Dear Clara,

The trembling term in the velocity of a spinning point electron can be given any smooth time profile by a choice of gauge. I derive this from the Berezin--Marinov action, together with the precession law and the Dirac equation, and then evaluate the term for a free electron.

\textbf{1. Premises}

The metric is $\eta=\mathrm{diag}(1,-1,-1,-1)$, $c=1$ until the last section, and $\hbar$ is kept. The particle has mass $m>0$ and charge $q$, and $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$. Besides the position $x^\mu(\tau)$ and the kinetic momentum $\pi_\mu(\tau)$ there are five real odd variables $\psi^\mu,\psi_5$. Odd quantities anticommute with each other, and complex conjugation reverses the order of their products. The Lagrangian is
\begin{equation}
L=-(\pi_\mu+qA_\mu)\dot x^\mu-\frac{i}{2}\psi_\mu\dot\psi^\mu+\frac{i}{2}\psi_5\dot\psi_5+\frac{e}{2}\,\mathcal H+i\chi Q ,
\label{L}
\end{equation}
\begin{equation}
Q=\pi_\mu\psi^\mu-m\psi_5,\qquad
\mathcal H=\pi^2-m^2+iqF_{\mu\nu}\psi^\mu\psi^\nu .
\label{QH}
\end{equation}
The even multiplier $e(\tau)>0$ and the odd multiplier $\chi(\tau)$ enforce $\mathcal H=0$ and $Q=0$.

\textbf{2. Brackets and the square of the odd constraint}

The kinetic terms fix the brackets. With $P_\mu=\pi_\mu+qA_\mu$, the first term gives $\{x^\mu,P_\nu\}=-\delta^\mu_\nu$. For one odd variable with $L=\frac{i}{2}\psi\dot\psi-h(\psi)$, variation gives $\dot\psi=-i\,\partial h/\partial\psi$ with the left derivative. This is $\dot\psi=\{\psi,h\}$ if $\{\psi,\psi\}=-i$. The opposite sign of the kinetic term reverses the bracket, hence
\begin{equation}
\{\psi^\mu,\psi^\nu\}=i\eta^{\mu\nu},\qquad \{\psi_5,\psi_5\}=-i,\qquad \{\psi^\mu,\psi_5\}=0 .
\label{br}
\end{equation}
From $\pi_\mu=P_\mu-qA_\mu$ and $\{P_\mu,A_\nu\}=\partial_\mu A_\nu$ it follows that
\begin{equation}
\{\pi_\mu,\pi_\nu\}=-q\,\partial_\mu A_\nu+q\,\partial_\nu A_\mu=-qF_{\mu\nu}.
\end{equation}
The bracket of $Q$ with itself is therefore
\begin{equation}
\{Q,Q\}=\pi_\mu\pi_\nu\{\psi^\mu,\psi^\nu\}+\{\pi_\mu,\pi_\nu\}\psi^\mu\psi^\nu+m^2\{\psi_5,\psi_5\}
=i\mathcal H .
\label{alg}
\end{equation}
The graded Jacobi identity gives $\{Q,\{Q,Q\}\}=0$, so $\{Q,\mathcal H\}=0$. The two constraints close under brackets, and the coefficient of $F\psi\psi$ is fixed by this closure.

\textbf{3. Local supersymmetry}

Let $\kappa(\tau)$ be an arbitrary odd function, and let every phase-space variable $z$ change by $\delta z=\{z,-i\kappa Q\}$. For $A_\mu=0$, where I write $p$ for $\pi$, this reads
\begin{equation}
\delta x^\mu=i\kappa\psi^\mu,\qquad \delta p_\mu=0,\qquad \delta\psi^\mu=-\kappa p^\mu,\qquad \delta\psi_5=-m\kappa .
\label{susy}
\end{equation}
The multipliers change by
\begin{equation}
\delta\chi=\dot\kappa,\qquad \delta e=2i\chi\kappa .
\label{mult}
\end{equation}
The three kinetic terms then vary by
\begin{equation}
-ip_\mu\frac{d}{d\tau}(\kappa\psi^\mu)
+\frac{i}{2}\left[\kappa p_\mu\dot\psi^\mu-\frac{d(\kappa p_\mu)}{d\tau}\psi^\mu\right]
+\frac{im}{2}\left[\dot\kappa\psi_5-\kappa\dot\psi_5\right],
\end{equation}
and collecting terms turns this into
\begin{equation}
-i\dot\kappa\,Q-\frac{i}{2}\frac{d}{d\tau}\left[\kappa\,(p_\mu\psi^\mu+m\psi_5)\right].
\end{equation}
The first piece is cancelled by $i\,\delta\chi\,Q$. The constraint itself varies by $\delta Q=-\kappa(p^2-m^2)$, so $i\chi\,\delta Q=-i\chi\kappa(p^2-m^2)$, which is cancelled by $\frac12\delta e\,(p^2-m^2)$. The action is invariant up to end-point terms.

With a field present the argument keeps its form. A canonical transformation with generator $G=-i\kappa Q$ changes the kinetic terms by a total derivative plus the explicit time derivative $-i\dot\kappa Q$. Equation (\ref{alg}) gives $\delta Q=-\kappa\mathcal H$ and $\delta\mathcal H=0$, and the changes (\ref{mult}) cancel the remainder.

\textbf{4. Equations of motion and $g=2$}

Varying $\pi_\mu$, $\psi_\mu$, $\psi_5$ and $x^\mu$ in Eq.~(\ref{L}) gives
\begin{equation}
\dot x^\mu=e\,\pi^\mu+i\chi\psi^\mu ,
\label{v}
\end{equation}
\begin{equation}
\dot\psi^\mu=eq\,F^\mu{}_\nu\psi^\nu-\chi\pi^\mu,\qquad \dot\psi_5=-m\chi ,
\label{psidot}
\end{equation}
\begin{equation}
\dot\pi_\mu=qF_{\mu\nu}\dot x^\nu-\frac{ieq}{2}\,(\partial_\mu F_{\alpha\beta})\,\psi^\alpha\psi^\beta .
\end{equation}
The term $i\chi\psi^\mu$ in Eq.~(\ref{v}) is the Zitterbewegung term.

For the precession law take a uniform field and the gauge $\chi=0$. Then $\pi^\mu$ and $\psi^\mu$ obey the same linear equation,
\begin{equation}
\dot\pi^\mu=eqF^\mu{}_\nu\pi^\nu,\qquad \dot\psi^\mu=eqF^\mu{}_\nu\psi^\nu .
\end{equation}
Since $F_{\mu\nu}$ is antisymmetric, its flow is a Lorentz transformation $\Lambda(\tau)$ of determinant 1. Define the spin tensor and the spin vector by
\begin{equation}
S^{\mu\nu}=-i\psi^\mu\psi^\nu,\qquad W^\mu=\frac{1}{2m}\,\varepsilon^{\mu\nu\alpha\beta}\pi_\nu S_{\alpha\beta}.
\end{equation}
The Levi-Civita tensor is invariant under $\Lambda$, so $W(\tau)=\Lambda(\tau)W(0)$ and $\dot W^\mu=eqF^\mu{}_\nu W^\nu$.

The constraint $\mathcal H=0$ reads $\pi^2=m^2+qF_{\mu\nu}S^{\mu\nu}$. To first order in the spin tensor one may put $\pi^2=m^2$ in the coefficient of $W$. The choice $e=1/m$ then makes $\tau$ the proper time $s$, with $u^\mu=\pi^\mu/m$. The Bargmann--Michel--Telegdi equation for a general $g$ factor is
\begin{equation}
\frac{dW^\mu}{ds}=\frac{q}{m}\left[\frac g2F^{\mu\nu}W_\nu+\left(\frac g2-1\right)u^\mu\,W_\alpha F^{\alpha\beta}u_\beta\right].
\end{equation}
Comparison with $dW^\mu/ds=(q/m)F^{\mu\nu}W_\nu$ gives $g=2$.

\textbf{5. The free particle and its gauge-dependent trembling}

Now set $A_\mu=0$. In the gauge $\chi=0$, Eqs.~(\ref{v}) and (\ref{psidot}) give constant $p,\psi,\psi_5$ and a straight line,
\begin{equation}
x^\mu(\tau)=x^\mu(0)+p^\mu\int_0^\tau e\,d\tau' .
\end{equation}
Apply Eq.~(\ref{susy}) with $\kappa=\theta f(\tau)$, where $\theta$ is one fixed odd constant and $f$ any smooth real function. Because $\theta^2=0$, terms of second order vanish and the finite transformation is
\begin{equation}
x'^\mu=x^\mu+i\theta f(\tau)\psi^\mu,\qquad \chi'=\theta\dot f,\qquad e'=e .
\end{equation}
The new path trembles with the profile $f$. Choosing $f=\cos\omega\tau$ gives it any frequency $\omega$ you like, while the gauge-equivalent path is straight.

A position that does not tremble can be built from the same variables:
\begin{equation}
X^\mu=x^\mu+\frac{i}{m}\,\psi_5\psi^\mu .
\label{X}
\end{equation}
Under Eq.~(\ref{susy}) it changes by
\begin{equation}
\delta X^\mu=i\kappa\psi^\mu+\frac im\left(-m\kappa\psi^\mu-\psi_5\kappa p^\mu\right)=\frac im\,\kappa\psi_5\,p^\mu ,
\end{equation}
which is a shift along $p^\mu$. Its velocity in a general gauge follows from Eqs.~(\ref{v}) and (\ref{psidot}):
\begin{equation}
\dot X^\mu=ep^\mu+i\chi\psi^\mu+\frac im\left(-m\chi\psi^\mu-\psi_5\chi p^\mu\right)
=\left(e+\frac im\chi\psi_5\right)p^\mu .
\label{Xdot}
\end{equation}
A gauge change thus moves $X^\mu$ along its own straight worldline, and the components of $X^\mu$ transverse to $p^\mu$ are gauge invariant.

\textbf{6. Quantisation}

Replace even brackets by commutators and odd brackets by anticommutators, each divided by $i\hbar$. Equation (\ref{br}) becomes
\begin{equation}
[\psi^\mu,\psi^\nu]_+=-\hbar\eta^{\mu\nu},\qquad [\psi_5,\psi_5]_+=\hbar,\qquad [\psi^\mu,\psi_5]_+=0 .
\end{equation}
With $[\gamma^\mu,\gamma^\nu]_+=2\eta^{\mu\nu}$ and $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3$, which squares to 1 and anticommutes with each $\gamma^\mu$, a solution is
\begin{equation}
\psi^\mu=\sqrt{\hbar/2}\;\gamma_5\gamma^\mu,\qquad \psi_5=\sqrt{\hbar/2}\;\gamma_5 .
\label{rep}
\end{equation}
The momentum is $\pi_\mu=i\hbar\partial_\mu-qA_\mu$. It commutes with the matrices, so $Q$ has no ordering ambiguity, and
\begin{equation}
Q\Psi=\sqrt{\hbar/2}\;\gamma_5\,(\gamma^\mu\pi_\mu-m)\Psi=0 .
\end{equation}
Since $\gamma_5$ is invertible, this is the Dirac equation $(\gamma^\mu\pi_\mu-m)\Psi=0$. The operator form of Eq.~(\ref{alg}) is $Q^2=-\frac{\hbar}{2}\mathcal H$, with
\begin{equation}
\mathcal H=\pi^2-m^2-\frac{\hbar q}{2}\sigma^{\mu\nu}F_{\mu\nu},\qquad \sigma^{\mu\nu}=\frac i2[\gamma^\mu,\gamma^\nu] .
\end{equation}

For the free electron, evolution in $\tau$ is generated by $N=-\frac e2\mathcal H-i\chi Q$, which annihilates every solution $\Psi$. Two choices of multipliers give two velocity operators.

First choice: $\chi=0$ and $e=1/p^0$. Then $\dot x^0=1$ and $\dot{\mathbf x}=\mathbf p/p^0$, without a trembling term.

Second choice: $e=0$ and the operator-valued multiplier $\chi=(2i/\hbar)\psi^0$. With $\beta=\gamma^0$ and $\boldsymbol\alpha=\gamma^0\boldsymbol\gamma$, Eq.~(\ref{rep}) gives
\begin{equation}
N=\frac2\hbar\psi^0Q=-\gamma^0(\gamma^\mu p_\mu-m)=H_D-p^0,\qquad H_D=\boldsymbol\alpha\cdot\mathbf p+\beta m .
\end{equation}
Again $\dot x^0=1$, so $\tau$ is the time $t$, and
\begin{equation}
\dot x^k=i\chi\psi^k=-\frac2\hbar\psi^0\psi^k=\alpha^k .
\end{equation}
The whole Dirac velocity is the Zitterbewegung term of this gauge.

The position (\ref{X}) becomes $X^k=x^k+i\hbar\gamma^k/(2m)$. From $[H_D,\gamma^k]=2m\alpha^k-2\beta p^k$ its velocity in the second gauge is
\begin{equation}
\dot X^k=\alpha^k-\frac{1}{2m}[H_D,\gamma^k]=\frac{\beta}{m}\,p^k .
\label{Xq}
\end{equation}
It is proportional to $p^k$, as in Eq.~(\ref{Xdot}).

\textbf{7. A free electron in numbers}

Restore $c$, and take an electron of kinetic energy 100 keV with sharp momentum $p$ along $z$. Its total energy is $E=mc^2+K$, which is 611 keV. Let $u$ be a normalised spinor with $H_Du=Eu$. Since $p_x=0$, $\alpha_x$ anticommutes with $H_D$, so $\alpha_xu$ is a normalised spinor of energy $-E$. The Dirac equation admits both signs, and I take the state
\begin{equation}
\phi(t)=\frac{1}{\sqrt2}\left(e^{-iEt/\hbar}u+e^{iEt/\hbar}\alpha_xu\right).
\end{equation}
The diagonal terms $u^\dagger\alpha_xu$ and $u^\dagger\alpha_x^3u$ vanish, because they connect spinors of opposite energy. The cross terms use $\alpha_x^2=1$ and give
\begin{equation}
\langle\dot x\rangle=c\,\phi^\dagger\alpha_x\phi=c\cos\frac{2Et}{\hbar}.
\end{equation}
Integrating from $t=0$ gives the expected transverse displacement in the second gauge:
\begin{equation}
\Delta x(t)=\frac{\hbar c}{2E}\,\sin\frac{2Et}{\hbar}.
\end{equation}
At the quarter period $t=\pi\hbar/(4E)$, which is 8.46 × 10⁻²² s, it reaches its maximum of 0.161 pm.

In the first gauge the transverse velocity is proportional to $p_x=0$, so the displacement at the same time is 0. The transverse component of $X$ is at rest in both gauges, by Eq.~(\ref{Xq}) in the second and by $\dot{\mathbf X}=\dot{\mathbf x}$ in the first, where the matrices are constant.

In the second gauge the expected transverse displacement of $x$ oscillates, whereas that of $x$ in the first gauge and of $X$ in both stays at zero, as plotted here over one period $\pi\hbar/E$ for the state $\phi$ at a kinetic energy of 100 keV. The oscillating curve swings equally far to both sides, by 0.161 pm, and is back at zero after half a period and after a full one.

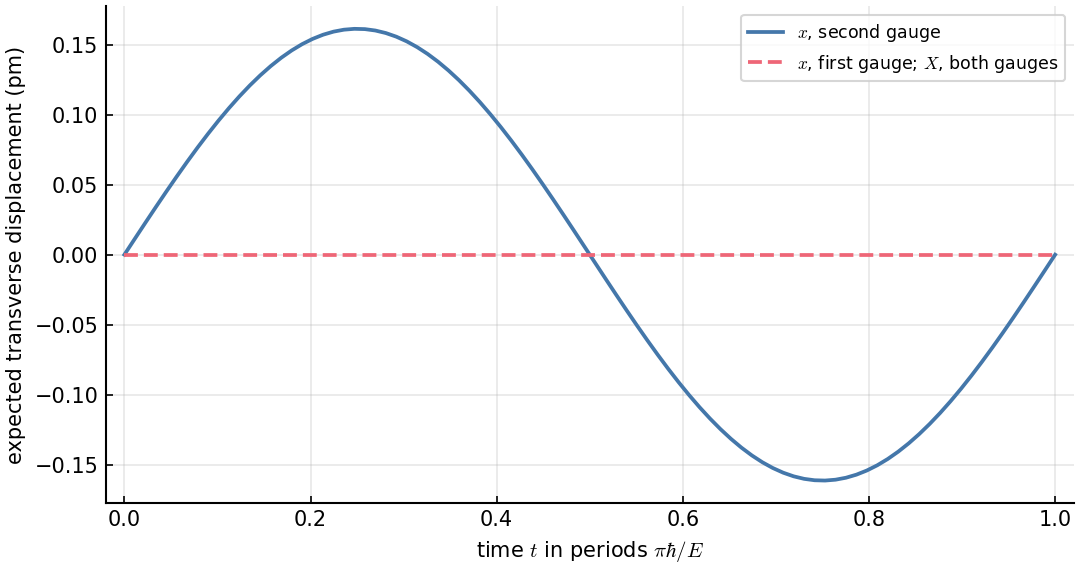

The drift along the beam agrees between the gauges when the state has positive energy. Taking the expectation of $\alpha_zH_D+H_D\alpha_z=2cp$ in $u$ gives $c\,u^\dagger\alpha_zu=c^2p/E$, which is the velocity of the first gauge for $p^0c=E$. For this electron it equals 0.548 $c$. The transverse excursion of 0.161 pm therefore belongs to the coordinate $x$ in the Dirac gauge, while the line traced by $X$ has no such excursion.

Yours,\\
Martin